# Collector current and transit time of a base with position-dependent gap

## Problem

An npn transistor has a quasi-neutral p-type base between the emitter-side edge $x=0$ and the collector-side edge $x=W$. The hole density $p(x)$, the electron diffusion coefficient $D_n(x)$ and the equilibrium product $n_i^2(x)$ of electron and hole densities all depend on position.

**(a)** Derive the collector current density $J_C$ at base-emitter voltage $V_{BE}$.

**(b)** Derive the base transit time $\tau_B$, defined as the electron charge stored in the base per unit area divided by $J_C$.

**(c)** Apply both results to a silicon base whose acceptor density falls exponentially towards the collector and whose gap narrows with doping. Show that the narrowing opposes the doping field, and evaluate $J_C$ and $\tau_B$.

## Premises and conventions

1. The problem is one-dimensional, steady and isothermal at temperature $T$. The elementary charge is $q>0$, and $k$ is Boltzmann's constant.
2. Electrons in the base are non-degenerate, so $n=N_c\exp[(F_n-E_c)/kT]$ and $D_n=\mu_n kT/q$. Here $F_n$ is the electron quasi-Fermi energy, $E_c$ the conduction band edge and $\mu_n$ the mobility.
3. Injection is low: $p(x)$ and the local gap keep their equilibrium values.
4. There is no generation or recombination in the base, and the hole current is zero.
5. At the emitter edge the quasi-Fermi energies are split by $F_n-F_p=qV_{BE}$.
6. The collector junction is a perfect sink for electrons: $n(W)=0$.
7. Current densities $J_n$ and $J_p$ are positive along $+x$. Electrons moving from emitter to collector give $J_n<0$, so the collector current density is defined as $J_C=-J_n>0$.

## Solution to (a)

**Step 1: the density product.** Let $n_0(x)$ be the equilibrium electron density, so that $n_i^2(x)=n_0(x)\,p(x)$. At each position, $p$ fixes the distance of the hole quasi-Fermi energy $F_p$ from the valence band edge. By premise 3 this distance and the gap are unchanged by the bias, so $E_c-F_p$ equals its equilibrium value. Premise 2 then gives $n/n_0=\exp[(F_n-F_p)/kT]$. Define

$$v(x)\equiv\frac{p(x)\,n(x)}{n_i^2(x)}=\exp\!\left[\frac{F_n(x)-F_p(x)}{kT}\right].\tag{1}$$

**Step 2: the current.** The hole current is $J_p=\mu_p\,p\,dF_p/dx$, with $\mu_p$ the hole mobility. Since it vanishes while $p>0$, $F_p$ is constant. Differentiating (1) therefore gives

$$\frac{dv}{dx}=\frac{v}{kT}\frac{dF_n}{dx}.$$

The electron current is $J_n=\mu_n n\,dF_n/dx$. Substituting $\mu_n=qD_n/kT$ and $n/v=n_i^2/p$,

$$J_n=\frac{qD_n n}{kT}\frac{dF_n}{dx}=qD_n\frac{n}{v}\frac{dv}{dx}=qD_n\frac{n_i^2}{p}\frac{dv}{dx}.\tag{2}$$

**Step 3: integration.** Without generation or recombination, steady continuity requires $dJ_n/dx=0$, so $J_C$ is independent of $x$. Rearranging (2),

$$-\frac{dv}{dx}=\frac{J_C}{q}\,\frac{p}{D_n n_i^2}.$$

Integrating from $x$ to $W$, with $v(W)=0$ from premise 6,

$$v(x)=\frac{J_C}{q}\int_x^W\frac{p(y)}{D_n(y)\,n_i^2(y)}\,dy.\tag{3}$$

At $x=0$, premise 5 gives $v(0)=\exp(qV_{BE}/kT)$. Hence

$$\boxed{J_C=\frac{q\,\exp(qV_{BE}/kT)}{\displaystyle\int_0^W\frac{p(x)}{D_n(x)\,n_i^2(x)}\,dx}}\tag{4}$$

## Solution to (b)

From (1), $n=(n_i^2/p)\,v$. Inserting (3),

$$n(x)=\frac{J_C}{q}\,\frac{n_i^2(x)}{p(x)}\int_x^W\frac{p(y)}{D_n(y)\,n_i^2(y)}\,dy.\tag{5}$$

The magnitude of the stored electron charge per unit area is $Q_B=q\int_0^W n\,dx$. Dividing by $J_C$ removes the bias factor:

$$\boxed{\tau_B=\int_0^W dx\,\frac{n_i^2(x)}{p(x)}\int_x^W\frac{p(y)}{D_n(y)\,n_i^2(y)}\,dy}\tag{6}$$

## Solution to (c)

**Step 1: the effective field.** Carrying out the derivative of $v=pn/n_i^2$ in (2) gives

$$J_n=qD_n\left[\frac{dn}{dx}+n\frac{d}{dx}\ln\frac{p}{n_i^2}\right].$$

The second term has the drift form $q\mu_n n\,\mathcal E$ with the effective field

$$\mathcal E=\frac{kT}{q}\frac{d\ln p}{dx}-\frac{kT}{q}\frac{d\ln n_i^2}{dx}.\tag{7}$$

The first term is the doping part and the second is the gap part. A negative $\mathcal E$ drives electrons towards the collector.

**Step 2: the model.** All acceptors are ionised, and quasi-neutrality at low injection gives

$$p(x)=N_A(x)=N_0e^{-\eta x/W},\qquad \eta=\ln\frac{N_0}{N_W},$$

where $N_0$ and $N_W<N_0$ are the acceptor densities at the two edges. The gap narrowing is assumed to be logarithmic in doping for $N_A\ge N_r$:

$$\Delta(x)=A\ln\frac{N_A(x)}{N_r},\qquad n_i^2(x)=n_{i0}^2\,e^{\Delta(x)/kT},\qquad n_{i0}^2=N_cN_v\,e^{-E_g/kT}.$$

Here $A>0$ and $N_r\le N_W$ are parameters, $E_g$ is the gap without narrowing, and $N_c$, $N_v$ are the effective densities of states, taken as constant. The coefficient $D_n$ is also assumed constant.

With $\gamma=A/kT$ the model gives $n_i^2=n_{i0}^2(N_A/N_r)^\gamma$. Therefore

$$\frac{p}{n_i^2}=\frac{N_0}{n_{i0}^2}\left(\frac{N_0}{N_r}\right)^{-\gamma}e^{-\kappa x/W},\qquad \kappa=(1-\gamma)\eta.\tag{8}$$

**Step 3: the opposing fields.** Equation (7) becomes

$$\mathcal E=-\frac{kT}{qW}\,\eta+\frac{kT}{qW}\,\gamma\eta=-\frac{kT}{qW}\,\kappa.\tag{9}$$

The doping part is negative and aids the electrons. The gap part is positive and opposes them, because the gap is narrowest at the heavily doped emitter edge. For $0<\gamma<1$ the net field still aids the electrons, reduced by the factor $1-\gamma$.

**Step 4: the current.** Inserting (8) in (4) and using $\int_0^1e^{-\kappa s}ds=(1-e^{-\kappa})/\kappa$,

$$J_C=\frac{qD_n n_{i0}^2}{WN_0}\left(\frac{N_0}{N_r}\right)^{\gamma}\frac{\kappa}{1-e^{-\kappa}}\;e^{qV_{BE}/kT}.\tag{10}$$

**Step 5: the transit time.** With $s=x/W$ and $t=y/W$, the constant prefactors of (8) cancel in (6):

$$\tau_B=\frac{W^2}{D_n}\,g(\kappa),\qquad g(\kappa)=\int_0^1ds\int_s^1dt\,e^{-\kappa(t-s)}.$$

The inner integral is $(1-e^{-\kappa(1-s)})/\kappa$. Integrating it over $s$ gives

$$g(\kappa)=\frac1\kappa\left(1-\frac{1-e^{-\kappa}}{\kappa}\right)=\frac{\kappa-1+e^{-\kappa}}{\kappa^2}.\tag{11}$$

**Step 6: the effect of narrowing.** Since $t-s>0$ inside the integration region, $g$ decreases as $\kappa$ increases, and $g(0)=1/2$. For $0<\gamma<1$ we have $0<\kappa<\eta$, so

$$\frac{W^2}{D_n}\,g(\eta)<\tau_B<\frac{W^2}{2D_n}.$$

Narrowing thus lengthens the transit time relative to the same doping profile without narrowing, while the transit time stays below that of a uniform base. At the same time, narrowing raises $n_i^2$ wherever $N_A>N_r$. This lowers the integral in (4) and raises $J_C$ at fixed $V_{BE}$.

## Numerical illustration

The conditions are $T=$ 300 K, $V_{BE}=$ 0.7 V, $W=$ 100 nm, $N_0=$ 5 × 10¹⁸ cm⁻³ and $N_W=$ 2 × 10¹⁷ cm⁻³. The silicon gap is $E_g=$ 1.12 eV (compiled value, Wing 2021).

The remaining parameters are assumed: $N_c=$ 3 × 10¹⁹ cm⁻³, $N_v=$ 2 × 10¹⁹ cm⁻³, $N_r=$ 10¹⁷ cm⁻³, $A=$ 18 meV and $D_n=$ 10 cm²/s. The results below are therefore those of the model.

**Intermediate values.** The density without narrowing is $n_{i0}=$ 9.58 × 10⁹ cm⁻³. The narrowing is 70.4 meV at the emitter edge and 12.5 meV at the collector edge. The exponents are $\eta=$ 3.22, $\gamma=$ 0.696 and $\kappa=$ 0.978.

**Fields.** By (9), the doping part has magnitude 8.32 kV/cm and points towards the emitter. The gap part has magnitude 5.79 kV/cm and points towards the collector. The net field has magnitude 2.53 kV/cm and points towards the emitter, so it drives electrons to the collector.

**Current and transit time.** Equations (10) and (11) give the first row of the table. The second row uses the same parameters with $A=0$, for which $\gamma=0$ and $\kappa=\eta$.

| Base | $\kappa$ | $g(\kappa)$ | $\tau_B$ (ps) | $J_C$ (A/cm²) |
|---|---|---|---|---|
| With gap narrowing | 0.978 | 0.370 | 3.70 | 40.4 |
| Without gap narrowing | 3.22 | 0.218 | 2.18 | 5.67 |

Narrowing multiplies the transit time by 1.70 and the collector current density by 7.12.

The transit times with and without gap narrowing are compared as functions of the emitter-edge doping $N_0$, with $N_W=$ 2 × 10¹⁷ cm⁻³, $W=$ 100 nm, $D_n=$ 10 cm²/s, $A=$ 18 meV and $T=$ 300 K held fixed. Both start close to the uniform-base value $W^2/2D_n$ and fall as $N_0$ rises. With narrowing the fall is slower, so the two curves separate as the doping profile becomes steeper.

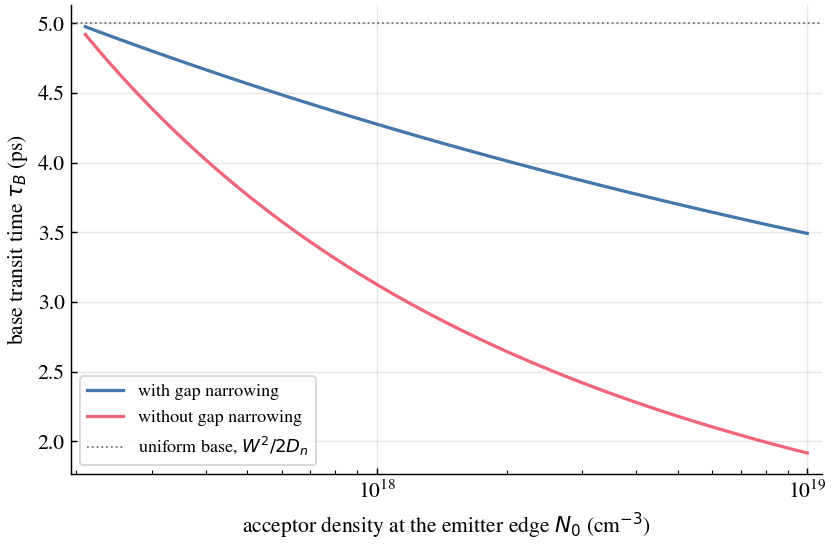

**Check of low injection.** Equations (5) and (8) give

$$n(x)=\frac{J_CW}{qD_n}\,\frac{1-e^{-\kappa(1-x/W)}}{\kappa},$$

which decreases from emitter to collector. Its largest value is $n(0)=$ 1.61 × 10¹⁴ cm⁻³. The smallest hole density is $N_W$, so $n/p$ nowhere exceeds $n(0)/N_W=$ 8.04 × 10⁻⁴. This is below one hundredth, consistent with premise 3.

**Answer:** $J_C=$ 40.4 A/cm² and $\tau_B=$ 3.70 ps.